## DuMond analysis of dispersive and non-dispersive crystal settings

**1. At the outset: premises and conventions.** The crystals are perfect, non-absorbing and semi-infinite, and the diffracted beam leaves through the entrance face (Bragg geometry). Each crystal excites one reflection. All rays, lattice-plane normals and surface normals lie in one plane, and the electric field is perpendicular to that plane (σ polarisation). Rays of different direction or wavelength add in intensity. Every face intercepts the whole beam, and the detector collects everything that the last crystal reflects.

A ray is labelled by its direction and by its relative wavelength offset $\varepsilon=(\lambda-\lambda_0)/\lambda_0$. For planes of spacing $d$ the nominal Bragg angle $\theta$ obeys $\lambda_0=2d\sin\theta$, and $t=\tan\theta$. Angular deviations, $\varepsilon$ and the electric susceptibility $\chi$ are kept to first order, and their coefficients are evaluated at $\lambda_0$.

The surface is cut at an angle $\eta$ to the planes, so that the incident beam makes the angle $\theta-\eta$ with it and the diffracted beam the angle $\theta+\eta$. With respect to the inward unit normal $\mathbf n$, the direction cosines and the asymmetry factor are

$$\gamma_0=\sin(\theta-\eta),\qquad \gamma_h=-\sin(\theta+\eta),\qquad b=\frac{\gamma_0}{\gamma_h}<0 .$$

A symmetric cut has $|b|=1$, and $\eta>0$ gives $|b|<1$. The quantities $\gamma_0$, $|\gamma_h|$ and $\cos\theta$ are taken to be large compared with $\sqrt{|\chi|}$. FWHM means full width at half maximum.

**2. At "a crystal is a band": the slope.** Differentiating $\lambda=2d\sin\theta_B$ at fixed $d$ gives $d\lambda/\lambda=\cot\theta\,d\theta_B$, so the Bragg angle at the offset $\varepsilon$ is $\theta_B=\theta+\varepsilon t$. A ray that meets the planes at the glancing angle $\vartheta$ misses the Bragg condition by

$$\Delta=\vartheta-\theta-\varepsilon t. \tag{1}$$

The DuMond diagram is the plane of angle and wavelength. Its lines of constant $\Delta$ are straight and have the slope $d\varepsilon/d\vartheta=\cot\theta$. The next note shows that the reflectivity depends on the ray through $\Delta$, so that a crystal reflects a band running along these lines.

**3. At "the Darwin width": where the band gets its breadth.** Inside the crystal the field obeys $\nabla^2E+k^2(1+\chi)E=0$, with $k=2\pi/\lambda$. Let $\mathbf h$ be the reciprocal lattice vector of the reflection, of length $2\pi/d$, and keep the Fourier components $\chi_0$ and $\chi_{\pm h}$ of the susceptibility. Without absorption $\chi$ is real, and the origin can be chosen so that $\chi_h=\chi_{-h}>0$. The two-beam field is

$$E=E_0\,e^{i\mathbf K\cdot\mathbf r}+E_h\,e^{i(\mathbf K+\mathbf h)\cdot\mathbf r}.$$

The tangential wave vector is continuous at the surface, so $\mathbf K=\mathbf k_0+k\delta\,\mathbf n$, where $\mathbf k_0$ is the incident vacuum wave vector and $\delta$ is small. Define $A$ by $|\mathbf k_0+\mathbf h|^2=k^2(1+A)$. Since $h=2k\sin\theta_B$ and $\mathbf k_0\cdot\mathbf h=-kh\sin\vartheta$,

$$A=4\sin\theta_B\,(\sin\theta_B-\sin\vartheta)=-2\Delta\sin2\theta$$

to first order. Then $K^2=k^2(1+2\gamma_0\delta)$ and $|\mathbf K+\mathbf h|^2=k^2(1+A+2\gamma_h\delta)$. Collecting the coefficients of the two exponentials in the wave equation gives

$$(2\gamma_0\delta-\chi_0)E_0=\chi_hE_h,\qquad (A+2\gamma_h\delta-\chi_0)E_h=\chi_hE_0 .$$

Put $E_h/E_0=\sqrt{|b|}\,Z$. The first equation gives $2\gamma_0\delta=\chi_0+\chi_h\sqrt{|b|}\,Z$. Inserting this in the second, with $\gamma_h=-\gamma_0/|b|$, leaves

$$Z^2+2yZ+1=0,\qquad y=\frac{2(\Delta-\Delta_0)}{w_{\rm in}}, \tag{2}$$

where

$$\Delta_0=-\frac{\chi_0\,(1+1/|b|)}{2\sin2\theta},\qquad w_{\rm in}=\frac{w_s}{\sqrt{|b|}},\qquad w_s=\frac{2\chi_h}{\sin2\theta}. \tag{3}$$

The two beams share one footprint on the surface, so the cross-section of the diffracted beam is $1/|b|$ times that of the incident beam. The reflected fraction of the power is therefore $R=|E_h/E_0|^2/|b|=|Z|^2$.

The two roots of (2) have the product 1. For $|y|\le1$ they are complex conjugates, and $R=1$. For $|y|>1$ they are real. The net inward flux is proportional to $1-|Z|^2$ and cannot be negative, because no wave comes from the depth of the crystal. This selects the smaller root:

$$R=\left(|y|-\sqrt{y^2-1}\right)^2,\qquad |y|>1. \tag{4}$$

The plateau of total reflection thus has the angular width $w_{\rm in}$, which for a symmetric cut is $w_s$. Its centre is displaced from the Bragg angle by the refraction offset $\Delta_0$.

From here on all angles are measured from a reference ray of wavelength $\lambda_0$ that strikes the centre of each plateau, which absorbs $\Delta_0$. The reflectivity is written as an even function of the angular distance from the band centre. Two models of it will be used. The *top-hat model* keeps the plateau and sets $R=0$ outside it. The *Gaussian model* replaces $R$ by a Gaussian whose FWHM equals the plateau width.

**4. At "asymmetric cut": why the exit width differs.** Let the diffracted ray leave at the angle $\vartheta'$ to the planes. Its tangential wave vector is that of the incident ray plus the tangential part of $\mathbf h$, which is $-h\sin\eta$. Dividing by $k$,

$$\cos(\vartheta'+\eta)=\cos(\vartheta-\eta)-\frac{\lambda}{d}\sin\eta .$$

Call the deviations of $\vartheta$ and $\vartheta'$ from the reference ray $x$ and $x'$. Differentiation gives

$$x'\sin(\theta+\eta)=x\sin(\theta-\eta)+2\varepsilon\sin\theta\sin\eta .$$

Because $2\sin\theta\sin\eta=t\,[\sin(\theta+\eta)-\sin(\theta-\eta)]$, this is

$$x'-\varepsilon t=|b|\,(x-\varepsilon t). \tag{5}$$

The centre line $x=\varepsilon t$ goes over into $x'=\varepsilon t$, and distances from it are multiplied by $|b|$. The cut therefore changes the width of the band and leaves its slope unchanged:

$$w_{\rm in}=\frac{w_s}{\sqrt{|b|}},\qquad w_{\rm out}=|b|\,w_{\rm in}=w_s\sqrt{|b|},\qquad w_{\rm in}w_{\rm out}=w_s^2 . \tag{6}$$

The cross-section is multiplied by $1/|b|$, so at a fixed wavelength the product of cross-section and angular width is conserved. A crystal with $|b|<1$ accepts a wider fan than the symmetric one and delivers a narrower fan in a broader beam.

**5. At "(+,−) and (+,+)": where the sign enters.** Count the direction $\psi$ of a ray and the direction $\beta$ of the lattice planes counter-clockwise. A reflection is called + if it turns the beam counter-clockwise. Its glancing angle is then $\beta-\psi$, and its exit direction is $\beta+\vartheta'$. For a − reflection these are $\psi-\beta$ and $\beta-\vartheta'$.

Let the first reflection be +, and let $\alpha$ be the counter-clockwise deviation of a ray between the two crystals. Then $\alpha$ is the $x'$ of the first crystal, and the distance of the ray from the centre of the first exit band is

$$u=\alpha-\varepsilon t_1 .$$

Rock the second crystal by an angle $\varphi$, counted in the sense that increases its glancing angle. That angle deviates by $\varphi+\alpha$ for a − reflection and by $\varphi-\alpha$ for a + reflection. With $m=+1$ for the (+,−) setting and $m=-1$ for the (+,+) setting, the distance from the centre of the second acceptance band is

$$v=\varphi+m\alpha-\varepsilon t_2=\varphi+m\,(u+D\varepsilon),\qquad D=t_1-m\,t_2 . \tag{7}$$

In the $(\alpha,\varepsilon)$ plane the first band has the slope $\cot\theta_1$ and the second the slope $m\cot\theta_2$. Rocking slides the second band along the $\alpha$ axis. The two centre lines, $u=0$ and $v=0$, cross at the wavelength for which $\varphi=-mD\varepsilon$, so $|D|$ is the angular dispersion of the pair.

**6. At "the rocking curve is a convolution": the premise about the source.** Let the source have the spectrum $S(\varepsilon)$ and radiate uniformly over all directions that the first crystal reflects. By (5), the change from the incidence angle to $u$ at fixed $\varepsilon$ has the constant Jacobian $1/|b_1|$. The detected power is then

$$P(\varphi)\propto\iint S(\varepsilon)\,R_1(u)\,R_2\big(\varphi+m(u+D\varepsilon)\big)\,du\,d\varepsilon . \tag{8}$$

Here $R_1$ is a function of the exit angle and $R_2$ a function of the incidence angle. The widths that enter are consequently $w_1=w_{\rm out}$ of the first crystal and $w_2=w_{\rm in}$ of the second.

Take the Fourier transform $\tilde P(q)=\int P\,e^{-iq\varphi}\,d\varphi$ and replace $\varphi$ by $v$ as the variable of integration. Since $\varphi=v-mu-mD\varepsilon$, the triple integral separates:

$$\tilde P(q)\propto\tilde R_2(q)\,\tilde R_1(-mq)\,\tilde S(-mDq). \tag{9}$$

The rocking curve is thus the distribution of a sum of three independent terms, one from each crystal and one from the spectrum.

**7. At "widths add in quadrature": what the Gaussian model supplies.** A Gaussian of FWHM $w$ is $\exp(-4\ln2\;x^2/w^2)$, and its transform is proportional to $\exp[-q^2w^2/(16\ln2)]$. Use the Gaussian model for both crystals, and let $S$ be a Gaussian of FWHM $\Lambda=\Delta\lambda/\lambda$ centred on $\lambda_0$. The three exponents in (9) add, so $P$ is a Gaussian whose FWHM $W$ obeys

$$\boxed{W^2=w_1^2+w_2^2+\left(\frac{\Delta\lambda}{\lambda}\right)^2(\tan\theta_1\mp\tan\theta_2)^2} \tag{10}$$

with the upper sign for (+,−) and the lower sign for (+,+).

The Gaussian premise cannot be dropped. Two top hats of equal width $w$ with $D=0$ have the overlap $w-|\varphi|$, a triangle of FWHM $w$, whereas (10) gives $\sqrt2\,w$. Variances of independent terms add for any profiles that have finite variances. The curve (4), however, falls off as $1/(4y^2)$, so its variance diverges and this rule does not apply to it.

**8. At "non-dispersive": what cancels.** For Bragg angles between 0 and $\pi/2$ both tangents are positive. Hence $D$ vanishes if and only if the setting is (+,−) and $\theta_1=\theta_2$. The integral over $\varepsilon$ in (8) then factors out:

$$P(\varphi)\propto\int R_1(u)\,R_2(\varphi+u)\,du .$$

This holds for any spectrum within the first-order range and for any profiles. The two bands are parallel, and all wavelengths come into reflection at the same $\varphi$. The rocking curve contains no spectral broadening, and for the same reason the pair selects no wavelength. A (+,−) pair with unequal Bragg angles is dispersive, and by (5) an asymmetric cut leaves its $D$ unchanged.

**9. At "a triangular band": the base, the half width and the divergence.** Take two identical symmetric crystals of width $w=w_s$ in the (+,+) setting at $\varphi=0$, in the top-hat model. By (7) a ray passes if both $|\alpha-\varepsilon t|\le w/2$ and $|\alpha+\varepsilon t|\le w/2$. The larger of the two left sides is $|\alpha|+t|\varepsilon|$, so the window is the rhombus

$$|\alpha|+t\,|\varepsilon|\le\frac w2 . \tag{11}$$

Let the source fill uniformly a fan of full width $\Omega$ centred on the reference ray. A symmetric reflection preserves this width, so $|\alpha|\le\Omega/2$. The transmitted spectrum is $S(\varepsilon)$ times the length of the allowed interval of $\alpha$, which is

$$T(\varepsilon)=\min\big(\Omega,\;w-2t|\varepsilon|\big)\quad\text{for } |\varepsilon|\le\tfrac12w\cot\theta, \tag{12}$$

and zero outside. For every $\Omega\ge w$ the passband $T$ is the same triangle, with

$$\text{base}=w\cot\theta,\qquad \text{FWHM}=\tfrac12\,w\cot\theta . \tag{13}$$

Divergence beyond $w$ adds rays that lie outside the rhombus and are rejected. For $\Omega<w$ the triangle is cut off at the height $\Omega$. It becomes a trapezoid with the same base, and setting $T=\Omega/2$ gives its FWHM as $(w-\Omega/2)\cot\theta$. The base is thus independent of the divergence, while the triangular shape requires $\Omega\ge w$.

For $\Omega\ge w$ and a spectrum that is flat over the band, integrating (11) over $\varepsilon$ gives an angular distribution that is also a triangle, of base $w$ and FWHM $w/2$. The pair limits direction and wavelength together.

**10. At "four bounces": what the extra reflections do.** Arrange four identical symmetric reflections in the order (+,−,−,+), with planes in the directions $\theta,\theta,-\theta,-\theta$. The refraction offset is included in these angles. Each reflection maps $\psi$ to $2\beta-\psi$, so a ray that enters in the direction $\alpha$ takes the successive directions

$$\alpha,\quad 2\theta-\alpha,\quad \alpha,\quad -2\theta-\alpha,\quad \alpha .$$

It leaves parallel to its original direction. Its four glancing angles are $\theta-\alpha$, $\theta-\alpha$, $\theta+\alpha$ and $\theta+\alpha$. Since $R$ is even, the transmission is

$$M(\alpha,\varepsilon)=R^2(\alpha+\varepsilon t)\,R^2(\alpha-\varepsilon t). \tag{14}$$

The first two reflections form a non-dispersive pair, and so do the last two. The wavelength is selected between the second and the third, which turn the beam in the same sense. For top hats $R^2=R$, so the window is again the rhombus (11). For the curve (4), squaring changes the tails from $y^{-2}$ to $y^{-4}$.

Bragg's law contains $\lambda$ and $d$ through their ratio. At fixed plane directions and fixed $\chi$, a common relative change $\delta d/d$ of the four spacings therefore moves the centre of the window to $\varepsilon=\delta d/d$.

**11. At "the resolution of the monochromator": why (10) does not carry over.** Place a sample with Bragg angle $\theta_c$ and acceptance width $w_c$ behind the four reflections. Write $t_c=\tan\theta_c$ and $r=t_c/t$, and let $m$ refer to the fourth reflection and the sample. The source is uniform in direction, as in note 6. By (7) a ray meets the centre of the sample's band at $\varphi=\varepsilon t_c-m\alpha$. The distribution of this quantity over the beam is the instrument function, and the rocking curve is its convolution with the reflectivity of the sample.

In the top-hat model with a flat spectrum, $u=\alpha-\varepsilon t$ and $p=\alpha+\varepsilon t$ are independent, and each is uniform over a width $w$. Substituting $\alpha=(p+u)/2$ and $\varepsilon=(p-u)/(2t)$ gives

$$\varepsilon t_c-m\alpha=\tfrac12(r-m)\,p-\tfrac12(r+m)\,u .$$

For either sign of $m$, the instrument function is the convolution of two top hats of widths $w(1+r)/2$ and $w|1-r|/2$. This is a trapezoid whose FWHM is the larger width and whose base is the sum of the two:

$$\text{FWHM}=\tfrac12\,w\,(1+r),\qquad \text{base}=w\max(1,r). \tag{15}$$

In the Gaussian model the terms in $\alpha\varepsilon$ cancel between the two factors of (14), and

$$S\,M\propto\exp\left[-4\ln2\left(\frac{4\alpha^2}{w^2}+\frac{\varepsilon^2}{\Lambda_4^2}\right)\right],\qquad \frac1{\Lambda_4^2}=\frac{4t^2}{w^2}+\frac1{\Lambda^2}.$$

Direction and wavelength are independent Gaussians of FWHM $w/2$ and $\Lambda_4$. Adding exponents as in note 7 gives the rocking width

$$W_4^2=w_c^2+\frac{w^2}{4}+\Lambda_4^2\tan^2\theta_c . \tag{16}$$

For $\Lambda\to\infty$ the bandwidth $\Lambda_4$ tends to $\tfrac12w\cot\theta$, and $W_4^2$ tends to $w_c^2+w^2(1+r^2)/4$.

Neither (15) nor (16) contains $m$. Behind a single crystal it is $u$ that is independent of $\varepsilon$, so direction and wavelength are tied together along a sloping band. That correlation produces the cross term $\mp2\Lambda^2t_1t_2$ in (10). Behind the four reflections the window is symmetric in $\alpha$, and the cross term is absent.

**12. An illustration: a Ge(440) monochromator and a GaAs(004) sample.** Both crystals are represented by cubic model crystals that obey note 1, at $\lambda_0$ = 0.154 nm. The monochromator has an assumed lattice parameter $a$ = 0.566 nm, with $d=a/(4\sqrt2)$, and an assumed $\chi_h$ = 1.2 × 10⁻⁵. The sample has an assumed lattice parameter $a_c$ = 0.565 nm, with $d=a_c/4$, and an assumed $\chi_h$ = 1.8 × 10⁻⁵. The source line has an assumed relative FWHM $\Lambda$ = 3 × 10⁻⁴. All results below belong to this model.

For symmetric cuts, Bragg's law and (3) give:

| Reflection | $\theta$ (degrees) | $\tan\theta$ | $w_s$ (arcsec) |
|---|---|---|---|
| Monochromator, 440 | 50.3 | 1.21 | 5.04 |
| Sample, 004 | 33.0 | 0.650 | 8.12 |

In the Gaussian model, (10) and (16) give the following widths of the sample's rocking curve. The spectral term is $\Lambda|D|$ in the first two rows and $\Lambda_4\tan\theta_c$ in the third.

| Arrangement | Spectral term (arcsec) | Rocking FWHM (arcsec) |
|---|---|---|
| One 440 reflection, (+,+) | 115 | 115 |
| One 440 reflection, (+,−) | 34.3 | 35.6 |
| Four 440 reflections, either sense | 1.36 | 8.61 |

Even in the (+,−) setting the spectral term exceeds the two crystal widths combined in quadrature, because the Bragg angles differ. Cutting the single 440 crystal at $\eta$ = 35° gives $|b|$ = 0.265, and by (6) $w_{\rm in}$ = 9.78 arcsec and $w_{\rm out}$ = 2.59 arcsec. The spectral term is unchanged, so the (+,−) width is still 35.4 arcsec.

In the top-hat model the four symmetric reflections pass a triangular band of relative base 2.03 × 10⁻⁵ and FWHM 1.01 × 10⁻⁵, for any source divergence of at least 5.04 arcsec. With $r$ = 0.540, the instrument function (15) has a FWHM of 3.88 arcsec and a base of 5.04 arcsec.

The compiled linear expansion coefficient of germanium is 5.7 ppm/K (Kaye and Laby, NPL). With this value and a spectrum flat over the band, warming all four reflecting crystals by 1 K moves the window by $\varepsilon$ = 5.7 × 10⁻⁶. The peak of the sample then moves by $\varepsilon\tan\theta_c$ = 0.76 arcsec.

At fixed temperature, in the Gaussian model, the four-bounce rocking width of 8.61 arcsec exceeds the sample's own width by 6.0 percent, whereas a single symmetric 440 reflection in the (+,−) setting gives 4.4 times the sample's own width.

A single symmetric 440 reflection and the four-bounce monochromator are compared by plotting the Gaussian-model rocking widths (10) and (16) of the 004 sample against the source width $\Lambda$, at fixed Bragg angles and crystal widths. Behind one reflection both settings start from 9.56 arcsec and turn towards the linear growth $\Lambda|D|$ once the spectral term overtakes the crystal widths, near $\Lambda$ = 2.5 × 10⁻⁵ for (+,+) and 8.4 × 10⁻⁵ for (+,−). Behind four reflections the width stays close to $w_c$ and levels off at 8.61 arcsec, because $\Lambda_4$ cannot exceed $\tfrac12w\cot\theta$ however broad the source is.

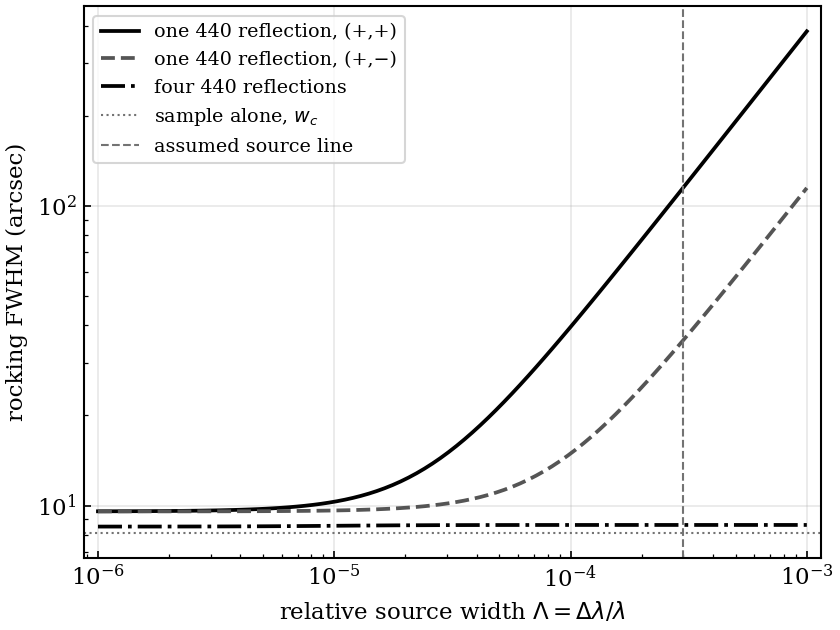

